# Solution key: inertia, the Rocard equation and the return to transparency

**Data.** A fluid of spherical rotors stands in for 2,2-dichloropropane. All its parameters are assumed: moment of inertia $I$ = 180 amu Å$^2$, Debye time $\tau_D$ = 6 ps, static permittivity $\varepsilon_s$ = 10 and high-frequency permittivity $\varepsilon_\infty$ = 2. The temperature is 300 K.

**Conventions.** Fields vary as $e^{i\omega t}$, $\varepsilon=\varepsilon'-i\varepsilon''$, and $\alpha$ is the power absorption coefficient. Write $\Delta=\varepsilon_s-\varepsilon_\infty$, $n_\infty=\sqrt{\varepsilon_\infty}$ and $a=\Delta/\varepsilon_\infty$.

## (a) Equation of motion

Let $\mathbf e$ be the unit vector along a dipole $\mu$ and $\boldsymbol\Omega$ its angular velocity, with

$$I\dot{\boldsymbol\Omega}=-\zeta\boldsymbol\Omega+\mu\,\mathbf e\times\mathbf E+\text{white noise}.$$

From $\dot{\mathbf e}=\boldsymbol\Omega\times\mathbf e$ follows

$$\ddot{\mathbf e}=\dot{\boldsymbol\Omega}\times\mathbf e+\boldsymbol\Omega(\boldsymbol\Omega\cdot\mathbf e)-\Omega^2\mathbf e .$$

Three premises close the average:

- Friction is large, and $\langle\Omega_i\Omega_j e_k\rangle=(k_BT/I)\,\delta_{ij}\langle e_k\rangle$.
- The field is weak, so its torque term is averaged over isotropic orientations.
- The dipoles are uncorrelated and feel the macroscopic field $\mathbf E$.

The last two terms of $\ddot{\mathbf e}$ average to $(1-3)(k_BT/I)\langle\mathbf e\rangle$. The field term averages to $(\mu/I)\langle\mathbf E-\mathbf e(\mathbf e\cdot\mathbf E)\rangle=2\mu\mathbf E/(3I)$. Hence

$$\langle\ddot{\mathbf e}\rangle+\frac{\zeta}{I}\langle\dot{\mathbf e}\rangle+\frac{2k_BT}{I}\langle\mathbf e\rangle=\frac{2\mu}{3I}\mathbf E .$$

Inserting $e^{i\omega t}$ and dividing by the static response gives the Rocard equation:

$$\frac{\varepsilon-\varepsilon_\infty}{\Delta}=\frac{1}{1+i\omega\tau_D-\omega^2I/(2k_BT)},\qquad \tau_D=\frac{\zeta}{2k_BT}.$$

With $\tau_J=I/\zeta$, the Hubbard relation $\tau_D\tau_J=I/(2k_BT)$ follows.

## (b) Dimensional analysis

The quantities $\omega$, $I$, $\zeta$ and $k_BT$ contain two independent dimensions, (mass × length$^2$) and time. Two groups remain:

$$x=\omega\tau_D=\frac{\omega\zeta}{2k_BT},\qquad r=\frac{\tau_J}{\tau_D}=\frac{2k_BTI}{\zeta^2}.$$

Large friction means $r\ll1$. The frequency $\omega_0=(\tau_D\tau_J)^{-1/2}=\sqrt{2k_BT/I}$ does not contain $\zeta$.

**Factorisation.** The denominator equals $(1+i\omega\tau_1)(1+i\omega\tau_2)$ with

$$\tau_{1,2}=\tfrac12\tau_D\left(1\pm\sqrt{1-4r}\right),\qquad \tau_1\simeq\tau_D(1-r),\quad \tau_2\simeq\tau_J(1+r).$$

Replacing $\tau_1,\tau_2$ by $\tau_D,\tau_J$ adds $i\omega\tau_J$ to the denominator. Its modulus relative to the Rocard denominator is $r\sqrt G$, with $G\le1$ from part (c). The product form therefore deviates by at most the fraction $r$ in the denominator.

## (c) Frequency regimes

Since $\alpha=\omega\varepsilon''/(nc)$, define $G=\omega\varepsilon''\tau_D/\Delta$. The Rocard equation gives

$$G=\frac{x^2}{(1-rx^2)^2+x^2}=\frac{1}{1+(1/x-rx)^2}\le1 ,$$

with equality at $\omega=\omega_0$. The plateau is

$$\alpha_p=\frac{\Delta}{n_\infty c\,\tau_D}.$$

**Low, $\omega\tau_D\ll1$.** Expansion gives $G\simeq x^2[1-(1-2r)x^2]$. Here $n\to\sqrt{\varepsilon_s}$, so to leading order $\alpha\simeq\Delta\,\omega^2\tau_D/(\sqrt{\varepsilon_s}\,c)$.

**Middle, $\omega\sim\omega_0$.** Put $w=(\omega/\omega_0)^2=rx^2$ and expand at fixed $w$ and $a$:

- $G\simeq1-r(1-w)^2/w$
- $n/n_\infty\simeq1+ra(1-w)/(2w)+ra^2/(8w)$

Dividing,

$$\frac{\alpha}{\alpha_p}\simeq1-\frac rw\left[(1-w)^2+\frac a2(1-w)+\frac{a^2}{8}\right].$$

The maximum lies at $w_*=\sqrt{1+a/2+a^2/8}$, where

$$\frac{\alpha}{\alpha_p}\simeq1-r\left(2w_*-2-\frac a2\right).$$

The bracket multiplying $r$ tends to $a^2/16$ for small $a$ and to $a(1/\sqrt2-1/2)$ for large $a$, the latter with $ra\ll1$.

**High, $\omega\tau_J\gg1$.** With $v=\omega\tau_J$, $G\simeq v^{-2}[1-(1-2r)/v^2]$ and $n/n_\infty\simeq1-ra/(2v^2)$, so

$$\frac{\alpha}{\alpha_p}\simeq\frac1{v^2}\left[1-\frac{1-2r-ra/2}{v^2}\right].$$

This is the return to transparency.

**Crossovers.** $G=\tfrac12$ requires $|1/x-rx|=1$:

$$\omega_\mp=\frac{\sqrt{1+4r}\mp1}{2r\,\tau_D},\qquad \omega_-\simeq\frac{1-r}{\tau_D},\quad \omega_+\simeq\frac{1+r}{\tau_J}.$$

Their geometric mean is $\omega_0$ and their difference is $1/\tau_J$.

The Rocard absorption is compared with its inertia-free Debye limit, $r=0$, both with the full $n(\omega)$, for $I$ = 180 amu Å$^2$, $\tau_D$ = 6 ps, $\varepsilon_s$ = 10, $\varepsilon_\infty$ = 2 and $T$ = 300 K. The two curves rise together to the plateau. Around $\omega_+$ they separate: the Debye curve stays on the plateau, while the Rocard curve falls and the fluid returns to transparency.

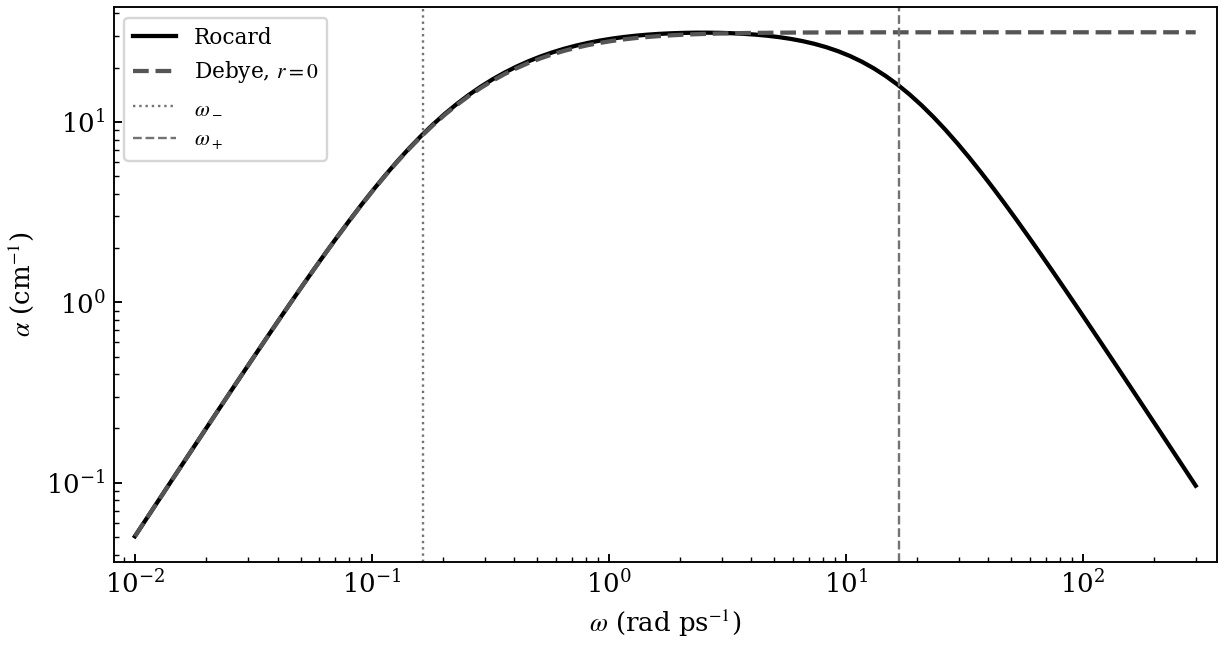

## (d) The plateau is never exceeded

$G\le1$ does not settle the matter, because $\varepsilon'<\varepsilon_\infty$ above $\omega_0$ can lower $n$. Use $\alpha=2\omega\kappa/c$, where $\kappa$ is the extinction coefficient. From $n^2-\kappa^2=\varepsilon'$ and $2n\kappa=\varepsilon''$, $\kappa^2$ is the single positive root of

$$p(y)=y^2+\varepsilon'y-\tfrac14\varepsilon''^2 .$$

The plateau corresponds to $K=\Delta/(2n_\infty x)$, and $\kappa<K$ holds if $p(K^2)>0$. With $A=1-rx^2$ and $S=A^2+x^2$,

$$\frac{4x^2}{a^2\varepsilon_\infty^2}\,p(K^2)=\left(\frac{a}{2x}+\frac{Ax}{S}\right)^2+\frac{A^2}{S}>0 .$$

The second term vanishes at $A=0$, where the first equals $a^2/(4x^2)>0$. So $\alpha<\alpha_p$ at every frequency.

## (e) Scaling with the molecular parameters

For number density $N$, the static response gives $\Delta=N\mu^2/(3\varepsilon_0k_BT)$. Each row varies one parameter and fixes the others, together with $N$, $\mu$ and $\varepsilon_\infty$.

| Parameter | $\tau_D$ | $\tau_J$ | $r$ | $\alpha_p$ |
|---|---|---|---|---|
| $\zeta$ | $\zeta$ | $\zeta^{-1}$ | $\zeta^{-2}$ | $\zeta^{-1}$ |
| $I$ | fixed | $I$ | $I$ | fixed |
| $T$ | $T^{-1}$ | fixed | $T$ | fixed |

- **Small $I$.** At fixed $x$ with $rx^2\ll1$, $G\simeq\dfrac{x^2}{1+x^2}\left(1+\dfrac{2rx^2}{1+x^2}\right)$. The first inertial correction raises $G$ above its Debye value.
- **Large $\zeta$.** The plateau drops and widens at both ends. The area is conserved:

$$\int_0^\infty\omega\varepsilon''\,d\omega=\frac{\pi\Delta}{2\tau_D\tau_J}=\frac{\pi\Delta k_BT}{I}.$$

- **Small $\zeta$, large $I$ or large $T$.** $r$ grows. At $r=1/4$ the times $\tau_1,\tau_2$ merge, and beyond it they are complex. That range lies outside the premise $r\ll1$.

## (f) Numbers for the model rotor

- $\tau_J=I/(2k_BT\tau_D)$ = 0.0601 ps and $r$ = 0.0100
- $\omega_0$ = 1.66 rad ps$^{-1}$
- $\omega_-$ = 0.165 rad ps$^{-1}$ and $\omega_+$ = 16.8 rad ps$^{-1}$
- $\alpha_p$ = 31.4 cm$^{-1}$

The table uses the full $n(\omega)$.

| $\omega$ (rad ps$^{-1}$) | $\omega\tau_D$ | $\omega\tau_J$ | $\alpha$ (cm$^{-1}$) | $\alpha/\alpha_p$ |
|---|---|---|---|---|
| 0.0200 | 0.120 | 0.00120 | 0.201 | 0.00638 |
| 0.200 | 1.20 | 0.0120 | 10.9 | 0.347 |
| 2.00 | 12.0 | 0.120 | 31.2 | 0.991 |
| 20.0 | 120 | 1.20 | 13.1 | 0.416 |
| 200 | 1200 | 12.0 | 0.216 | 0.00687 |

The numerical maximum is $\alpha/\alpha_p$ = 0.99532 at $\omega$ = 2.49 rad ps$^{-1}$. The leading-order formula of part (c) gives 0.99527 at 2.49 rad ps$^{-1}$.